# Appendix: Three charged sheets and the loss of quasineutrality in a diffusion profile

## Premises and conventions

A plasma slab of width $L$ lies between walls at $x=\pm L/2$. Its electron density is prescribed as the lowest diffusion mode,

$$n_e(x)=n_0\cos\beta x,\qquad \beta=\frac{\pi}{L}.$$

The ions are singly charged. The electrons have a uniform temperature $T_e$ and obey the Boltzmann relation, with the potential $\phi$ zero at the centre:

$$\phi=\frac{k_BT_e}{e}\ln\frac{n_e}{n_0}.$$

The quantities of interest are

$$\delta=\frac{n_i-n_e}{n_e},\qquad \nu=\frac{n_e}{n_0},\qquad \lambda_{D0}^2=\frac{\varepsilon_0k_BT_e}{e^2n_0},\qquad \eta=\beta\lambda_{D0}.$$

Here $\lambda_{D0}$ is the central Debye length. Quasineutrality is said to fail at $\delta=1$, where $n_i=2n_e$. The ion density is whatever Poisson's equation requires.

## The three-sheet model

Let $s$ be the distance from a wall, measured inward. To first order in $\beta s$ the cosine profile is $n_e=n_0\beta s$, and the model takes this linear profile as its premise. Three parallel sheets stand at $s/2$, $s$ and $3s/2$, a spacing of $h=s/2$. Their electron densities are in the ratio $1:2:3$. The middle sheet represents a layer of thickness $h$, so its net charge per area is

$$\sigma=eh(n_i-n_e)=eh\,n_e\,\delta .$$

The outer sheets supply the neighbouring potentials. All charge sits on the sheets, so the field is uniform in each gap, and Gauss's law at the middle sheet reads

$$\frac{\sigma}{\varepsilon_0}=-\frac{\phi(3s/2)-2\phi(s)+\phi(s/2)}{h}.$$

The Boltzmann relation turns the second difference into one logarithm:

$$\phi(3s/2)-2\phi(s)+\phi(s/2)=\frac{k_BT_e}{e}\ln\frac{1\cdot3}{2^2}=-\frac{k_BT_e}{e}\ln\frac43 .$$

Dividing $\sigma$ by $eh\,n_e$ and using $h=s/2$ and $\nu=\beta s$ gives

$$\delta_{\rm sheet}=\frac{\lambda_{D0}^2}{h^2\nu}\ln\frac43=G\,\frac{\eta^2}{\nu^3},\qquad G=4\ln\frac43 .$$

The inverse cube of the density is exact in this model. One power of $1/\nu$ comes from dividing by the local density, and two come from the curvature of the logarithm, which scales as $1/s^2$. Setting $\delta_{\rm sheet}=1$ gives the threshold

$$\nu_{\rm sheet}=G^{1/3}\eta^{2/3}.$$

## Comparison with the continuous profile

For a smooth density, Poisson's equation $\phi''=-e(n_i-n_e)/\varepsilon_0$ and the Boltzmann relation give

$$\delta=-\frac{\lambda_{D0}^2n_0}{n_e}\,(\ln n_e)''=\lambda_{D0}^2n_0\,\frac{(n_e')^2-n_en_e''}{n_e^3}.$$

For the cosine,

$$(n_e')^2-n_en_e''=\beta^2n_0^2(\sin^2\beta x+\cos^2\beta x)=\beta^2n_0^2 .$$

The general statement follows at every point inside the slab:

$$\boxed{\;\frac{n_i-n_e}{n_e}=\frac{(\beta\lambda_{D0})^2}{\cos^3\beta x}=\frac{\eta^2}{\nu^3}\;}$$

Its threshold is $\nu_c=\eta^{2/3}$, which lies inside the slab when $\eta<1$.

The linear profile has $n_e'=\beta n_0$ and $n_e''=0$, so its numerator is also $\beta^2n_0^2$. As functions of $\nu$, the continuous linear and cosine profiles therefore have the same $\delta$. The factor $G$ comes from gathering the charge onto sheets, as a general spacing $h=qs$ with $0<q<1$ shows:

$$G(q)=-\frac{\ln(1-q^2)}{q^2}=\int_{-1}^{1}\frac{1-|u|}{(1+qu)^2}\,du=1+\frac{q^2}{2}+\frac{q^4}{3}+\dots$$

The integral is the average of the continuous charge density over the two gaps, with a triangular weight, relative to its value at $s$. It tends to 1 as $q\to0$, which recovers the continuous law. For $q=1/2$ it is $G=$ 1.151, and the threshold density is raised by the factor $G^{1/3}=$ 1.048.

The sheets can also carry the cosine densities themselves. Since $\cos(\beta x+\beta h)\cos(\beta x-\beta h)=\cos^2\beta x-\sin^2\beta h$, the middle sheet then has

$$\delta_{\rm sheet}=-\frac{\lambda_{D0}^2}{h^2\nu}\ln\!\left(1-\frac{\sin^2\beta h}{\nu^2}\right),\qquad \nu>\sin\beta h .$$

The condition keeps both outer sheets inside the slab. At fixed $\nu$, the limit $h\to0$ gives $\eta^2/\nu^3$ again.

## Numbers for an argon slab

The slab has $L=$ 5 cm and $n_0=$ 10¹⁶ m$^{-3}$, and the argon pressure is 200 mTorr. The electron temperature is assumed to be $k_BT_e=$ 2 eV. These values give $\lambda_{D0}=$ 0.105 mm and $\eta=$ 0.00661.

The table lists the density and the wall distance at which $\delta$ reaches a chosen value. The distance is $\nu/\beta$ for the sheets on the linear profile and $\arcsin(\nu)/\beta$ for the continuous cosine.

| $\delta$ | $\nu$, three sheets | $\nu$, cosine | distance, three sheets (mm) | distance, cosine (mm) |
|---|---|---|---|---|
| 0.01 | 0.171 | 0.163 | 2.73 | 2.61 |
| 0.1 | 0.0795 | 0.0758 | 1.26 | 1.21 |
| 1 | 0.0369 | 0.0352 | 0.587 | 0.560 |

A different tolerance $\delta_c$ multiplies either threshold density by $\delta_c^{-1/3}$. The scaling $\eta^{2/3}$ is thus independent of the tolerance, while the prefactor depends on it.

How does the ion density required by Poisson's equation part from the electron density near the wall? The plot shows both densities, in units of $n_0$, against the wall distance $s$ for $L=$ 5 cm, $n_0=$ 10¹⁶ m$^{-3}$ and $k_BT_e=$ 2 eV. Towards the wall the ion density first falls with $n_e$, then turns upward, and for the continuous cosine it reaches $2n_e$ at the marked distance of 0.560 mm; the three-sheet model on the linear profile gives a slightly higher ion density close to the wall.

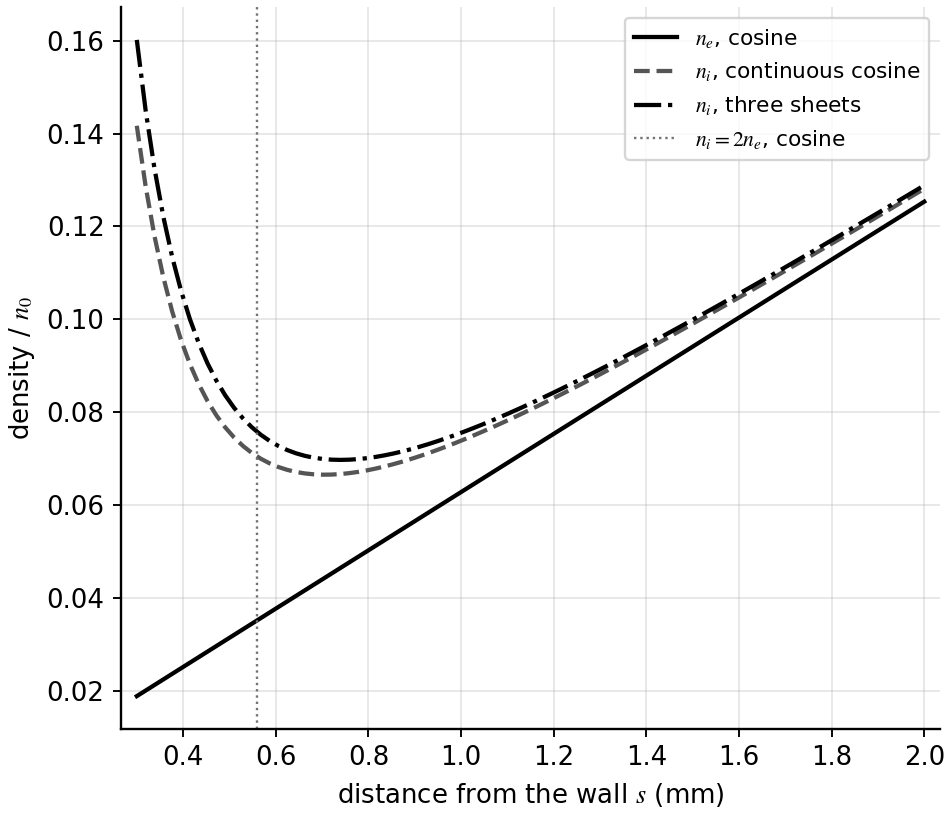

The threshold also has a local meaning. With the local Debye length $\lambda_D=\lambda_{D0}/\sqrt{\nu}$, the continuous linear profile gives

$$\delta=\left(\frac{\lambda_D}{s}\right)^2 .$$

Quasineutrality fails where the distance to the wall equals the local Debye length, here 0.560 mm.

## What the pressure implies for the premise

The cosine solves the ambipolar diffusion equation with a uniform ionization frequency, a constant diffusion coefficient and zero density at the walls. A constant coefficient requires a constant ion mobility. The low-field condition for this is that the energy an ion gains from the field over a mean free path $\lambda_i$ stays below the thermal energy $k_BT_g$ of the gas. The field of the profile is

$$E=-\phi'=\frac{k_BT_e}{e}\,\beta\tan\beta x,$$

so the ratio of the two energies is

$$\frac{eE\lambda_i}{k_BT_g}=\frac{T_e}{T_g}\,\beta\lambda_i\,\frac{\sqrt{1-\nu^2}}{\nu}.$$

With an assumed gas temperature of 300 K and an assumed ion–neutral cross-section of 10⁻¹⁸ m$^2$, the ideal-gas density gives $\lambda_i=k_BT_g/(p\sigma_i)=$ 0.155 mm, where $p$ is the pressure and $\sigma_i$ the cross-section. At $\nu_c$ the energy ratio is 21.4, so the low-field condition is violated there. The tabulated thresholds consequently belong to the prescribed cosine profile with Boltzmann electrons, and not to a self-consistent ion-transport solution for the argon slab.